# How the extrinsic transconductance of a 30 nm gate AlN/GaN HEMT responds to a change

**Question.** A self-aligned AlN/GaN HEMT with a gate length of 30 nm has a known terminal transconductance $g_{ext}$. One thing is then changed. Does $g_{ext}$ rise or fall, and by how much?

| Change | What is altered | What is held |
|---|---|---|
| 1 | 0.1 Ω mm added to the source resistance | internal operating point |
| 2 | 0.1 Ω mm added to the drain resistance | internal operating point |
| 3 | drain control $\delta$ of the channel raised from the assumed value 0.1 to 0.2 | internal operating point |
| 4 | AlN barrier thinned from the assumed thickness 3.5 nm to 2.5 nm | internal operating point |
| 5 | 0.1 Ω mm added to the source resistance | terminal voltages |
| 6 | drain voltage raised from 2 V to 3 V | gate voltage and resistances |

Write down a sign for each row before reading on. Changes 1 and 5 add the same resistor, yet they have different answers.

## The result we need

**Conventions.** The device is an n-channel transistor with its external source terminal as the voltage reference. Capital letters $V_{GS}$, $V_{DS}$ are terminal voltages. Small letters $v_{gs}$, $v_{ds}$ are voltages between the internal nodes, inside the access resistances $R_s$ and $R_d$. The current $I$ is positive from drain to source. Currents and conductances are divided by the gate width, and resistances are multiplied by it, so the units are A/mm, S/mm and Ω mm.

**Premises.** The response is static, the gate draws no current, and $R_s$ and $R_d$ do not depend on bias. The same current then flows through both resistances:

$$v_{gs}=V_{GS}-IR_s,\qquad v_{ds}=V_{DS}-I(R_s+R_d).$$

The intrinsic conductances are partial derivatives at the internal bias:

$$g_m=\left(\frac{\partial I}{\partial v_{gs}}\right)_{v_{ds}},\qquad g_d=\left(\frac{\partial I}{\partial v_{ds}}\right)_{v_{gs}}.$$

Now raise $V_{GS}$ by $dV_{GS}$ at fixed $V_{DS}$. Both internal voltages move:

$$dI=g_m\,(dV_{GS}-R_s\,dI)-g_d\,(R_s+R_d)\,dI.$$

Collecting the terms in $dI$ gives

$$g_{ext}=\left(\frac{\partial I}{\partial V_{GS}}\right)_{V_{DS}}=\frac{g_m}{D},\qquad D=1+g_mR_s+g_d(R_s+R_d).$$

For predictions the reciprocal is easier to read:

$$\frac{1}{g_{ext}}=\frac{1}{g_m}+R_s+\frac{g_d}{g_m}(R_s+R_d).$$

This is the gate voltage needed per unit of extra current. The first term drives the channel. The second replaces the voltage lost across the source resistance. The third makes up for the current lost because $v_{ds}$ falls.

## A model device to put numbers in

The result needs $g_m$ and $g_d$ at the internal bias, so we need a current law. The model combines gate and drain control in one internal drive voltage,

$$u=v_{gs}-V_T+\delta\,v_{ds},$$

and assigns the saturated current

$$I=K\frac{u^2}{u+u_c},\qquad K=\frac{\varepsilon_r\varepsilon_0 v}{t_b},\qquad u_c=E_cL,$$

for $u>0$ and $v_{ds}>u\,u_c/(u+u_c)$. Here $t_b$ is the barrier thickness, $v$ a carrier velocity, $E_c$ a field scale and $L$ the gate length. The gate capacitance is taken to be that of the barrier alone, with the layers stacked along the $c$ axis.

The barrier is assigned the static permittivity of bulk AlN parallel to $c$, $\varepsilon_r$ = 9.21 (compiled value, Feneberg 2013). The other model parameters are assumed:

| Assumed parameter | Value |
|---|---|
| barrier thickness $t_b$ | 3.5 nm |
| velocity $v$ | 10⁷ cm/s |
| field scale $E_c$ | 0.01 V/nm |
| drain control $\delta$ | 0.1 |
| threshold $V_T$ | −0.2 V |
| source resistance $R_s$ | 0.1 Ω mm |
| drain resistance $R_d$ | 0.15 Ω mm |

All results below are therefore results of this model.

Differentiating the current law gives

$$g_m=K\frac{u(u+2u_c)}{(u+u_c)^2},\qquad g_d=\delta g_m,\qquad \frac{dg_m}{du}=\frac{2Ku_c^2}{(u+u_c)^3}>0.$$

So $g_m$ rises with $u$. Because $g_d/g_m=\delta$, the two resistances enter through one combination:

$$\frac1{g_{ext}}=\frac1{g_m}+\rho,\qquad \rho=R_s+\delta(R_s+R_d).$$

The same combination fixes the drive voltage $u$ at given terminal voltages. Inserting the internal voltages into $u$ gives

$$u+\rho I(u)=U,\qquad U=V_{GS}-V_T+\delta V_{DS}.$$

Multiplying by $u+u_c$ turns this into a quadratic equation:

$$(1+K\rho)u^2+(u_c-U)u-Uu_c=0.$$

For $U>0$ the product of its roots is negative, so it has one positive root:

$$u=\frac{U-u_c+\sqrt{(U-u_c)^2+4(1+K\rho)Uu_c}}{2(1+K\rho)}.$$

**Starting point.** The terminals are at $V_{GS}$ = 0.1 V and $V_{DS}$ = 2 V. The model then gives:

| Quantity | Value |
|---|---|
| drive voltage $u$ | 0.427 V |
| internal drain voltage $v_{ds}$ | 1.85 V |
| current $I$ | 0.584 A/mm |
| intrinsic $g_m$ | 1.93 S/mm |
| intrinsic $g_d$ | 0.193 S/mm |
| denominator $D$ | 1.24 |
| terminal $g_{ext}$ | 1.56 S/mm |
| reciprocal $1/g_{ext}$ | 0.642 Ω mm |

The saturation limit $u\,u_c/(u+u_c)$ is 0.176 V. It lies below $v_{ds}$, as the current law requires.

"Internal operating point held" means that $u$ and $v_{ds}$ keep these values. The terminal voltages are readjusted to make that happen, and then $V_{DS}$ stays fixed while the transconductance is taken.

## Change 1: more source resistance, internal point held

**Reasoning.** With $u$ held, $g_m$ and $g_d$ are unchanged. The source resistance appears twice in the reciprocal: it reduces the gate drive, and it also takes part of the drain voltage. Both terms grow, so $g_{ext}$ falls. The reciprocal must grow by

$$\Delta\!\left(\frac1{g_{ext}}\right)=(1+\delta)\,\Delta R,$$

which is somewhat more than the added resistance itself.

**Calculation.** The increase is 0.110 Ω mm, which brings the reciprocal to 0.752 Ω mm. Hence $g_{ext}$ = 1.33 S/mm, a fall of 14.6 %.

To hold the internal point, both terminal voltages must be raised by $I\,\Delta R$ = 0.0584 V.

## Change 2: the same resistance on the drain side

**Reasoning.** The drain resistance does not lie between the gate and source terminals, so it takes nothing from the gate drive. It acts through $v_{ds}$: more current means a larger drop, a lower $v_{ds}$ and, through $g_d$, less current. The sign is again negative, but the reciprocal now grows by $\delta\,\Delta R$. The increases in Changes 1 and 2 are in the ratio

$$\frac{1+\delta}{\delta}=1+\frac{g_m}{g_d}.$$

If $g_d$ were zero, the drain resistance would have no effect at a held internal point.

**Calculation.** The ratio is 11. The reciprocal rises to 0.652 Ω mm, and $g_{ext}$ becomes 1.53 S/mm, a fall of 1.53 %. This time $V_{DS}$ alone is raised by $I\,\Delta R$.

The same ratio answers a layout question. To lose as much $g_{ext}$ as in Change 1, one would have to add 1.10 Ω mm on the drain side, with the internal point held.

## Change 3: stronger drain control

**Reasoning.** A larger $\delta$ raises $g_d$ while $g_m$ stays put, because $u$ is held. It may seem that a channel that responds to two electrodes should respond more strongly. At fixed $V_{DS}$ the opposite happens: a rise in current lowers $v_{ds}$, and a larger $g_d$ turns that drop into a larger loss of current. So $g_{ext}$ falls, and

$$\Delta\!\left(\frac1{g_{ext}}\right)=\Delta\delta\,(R_s+R_d).$$

The effect needs access resistance. With $R_s+R_d=0$ it vanishes.

**Calculation.** The reciprocal rises by 0.0250 Ω mm to 0.667 Ω mm. This gives $g_{ext}$ = 1.50 S/mm, a fall of 3.75 %.

To keep $u$ at its old value, $V_{GS}$ is lowered by $\Delta\delta\,v_{ds}$ = 0.185 V. The current is unchanged, so $V_{DS}$ needs no correction.

## Change 4: a thinner AlN barrier

**Reasoning.** At held $u$, both $K$ and $g_m$ scale as $1/t_b$. A thinner barrier therefore raises $g_m$. The assumed $v$, $E_c$, $\delta$ and resistances are kept. Any shift of $V_T$ is taken up by the gate voltage.

The term $1/g_m$ shrinks, but $\rho$ does not. Hence $g_{ext}$ rises by a smaller fraction than $g_m$. With primes for the changed device and $\rho$ held,

$$\frac{g_{ext}'}{g_{ext}}-1=\frac{1}{D'}\left(\frac{g_m'}{g_m}-1\right),\qquad D'=1+g_m'\rho.$$

The fractional gain in $g_m$ is divided by the new denominator, which exceeds one.

**Calculation.** The intrinsic $g_m$ rises by 40 % to 2.71 S/mm, and the new denominator is 1.34. The terminal value becomes 2.02 S/mm, a rise of 29.9 %.

## Change 5: more source resistance, terminal voltages held

**Reasoning.** This is Change 1 without the readjustment. The balance $u+\rho I(u)=U$ now has the same $U$ but a larger $\rho$. Its left side rises with both $u$ and $\rho$, so $u$ must fall. In this model a lower $u$ means a lower $g_m$. The reciprocal then grows for two reasons: $\rho$ is larger, and so is $1/g_m$. The fall must exceed that of Change 1.

Added source resistance lowers $g_{ext}$ far more than the same resistance on the drain side, and holding the terminal voltages instead of the internal point lowers it a little further. The curves show $g_{ext}$ against the added resistance $\Delta R$ for Changes 1, 2 and 5, with $\delta$ = 0.1 and the other model parameters unchanged. The internal point is held at $u$ = 0.427 V and $v_{ds}$ = 1.85 V, the terminals at $V_{GS}$ = 0.1 V and $V_{DS}$ = 2 V.

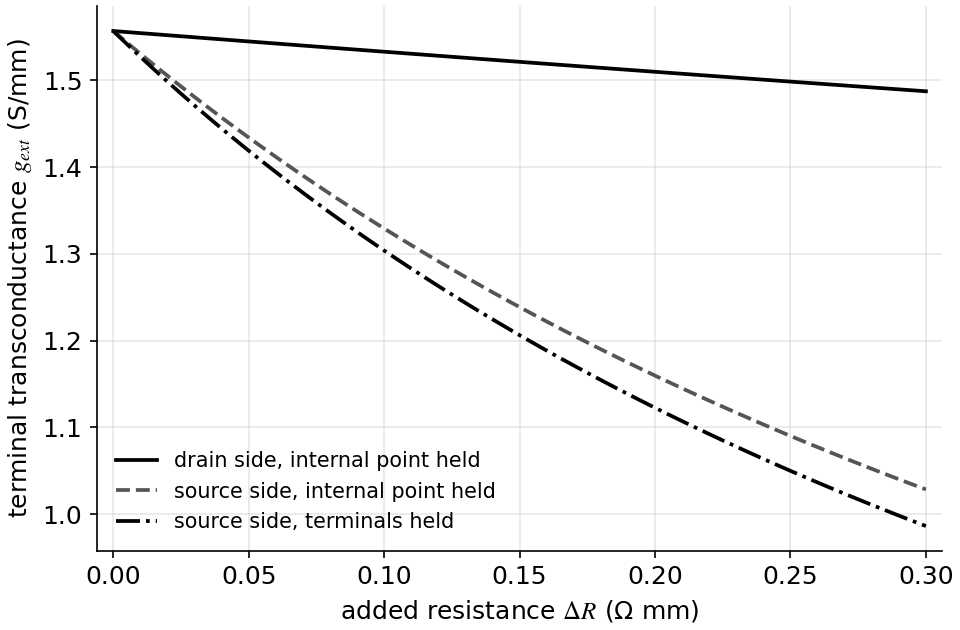

**Calculation.** Solving the quadratic again with the new $\rho$ gives $u$ = 0.383 V and $g_m$ = 1.88 S/mm. Inserting this new $g_m$ gives

- $g_{ext}$ = 1.30 S/mm, a fall of 16.3 %;
- compared with Change 1, a further loss of 1.63 % of the starting value.

> **Mistake to avoid.** Putting the old $g_m$ and $g_d$ into the formula with the new $R_s$ answers Change 1, not Change 5. The formula holds in both cases, but its conductances belong to the internal bias that the device has after the change.

## Change 6: a higher drain voltage

**Reasoning.** Here the resistances and $V_{GS}$ stay fixed. Raising $V_{DS}$ raises $U$ by $\delta\,\Delta V_{DS}$. With $\rho$ unchanged, the balance requires a larger $u$, and therefore a larger $g_m$. So $g_{ext}$ rises. Since $\rho$ is held, the relation from Change 4 applies again, and the fractional gain is smaller than that of $g_m$.

Part of the added $U$ is used up by the access resistances: $u$ rises by less than $\delta\,\Delta V_{DS}$, because $I(u)$ rises too.

**Calculation.** $U$ rises by 0.100 V and $u$ by 0.0802 V. The intrinsic $g_m$ gains 3.88 %. The terminal value becomes 1.61 S/mm, a rise of 3.10 %.

## Summary

| Change | Sign | New $g_{ext}$ (S/mm) | Size (%) | Cause |
|---|---|---|---|---|
| 1: source resistance, internal point held | falls | 1.33 | 14.6 | $\rho$ grows by $(1+\delta)\Delta R$ |
| 2: drain resistance, internal point held | falls | 1.53 | 1.53 | $\rho$ grows by $\delta\,\Delta R$ |
| 3: drain control | falls | 1.50 | 3.75 | $\rho$ grows by $\Delta\delta(R_s+R_d)$ |
| 4: thinner barrier | rises | 2.02 | 29.9 | $1/g_m$ shrinks |
| 5: source resistance, terminals held | falls | 1.30 | 16.3 | $\rho$ and $1/g_m$ both grow |
| 6: higher drain voltage | rises | 1.61 | 3.10 | $1/g_m$ shrinks |

For a new change, work in this order:

1. State what is held: the internal point or the terminal voltages.
2. If the terminals are held, find the new $u$ first.
3. Find the changes of $1/g_m$ and $\rho$ separately.
4. Add them to the old $1/g_{ext}$, and invert the result at the end.

## Try one yourself

Source and drain access resistances are interchanged, with the internal point held. What happens to $g_{ext}$?

**Answer.** The sum $R_s+R_d$ is unchanged, so the drain-voltage term stays as it was. The separate source term changes from $R_s$ to $R_d$. Here $R_d>R_s$, so $g_{ext}$ falls. The reciprocal grows by $R_d-R_s$ = 0.0500 Ω mm, which gives $g_{ext}$ = 1.44 S/mm, a fall of 7.22 %.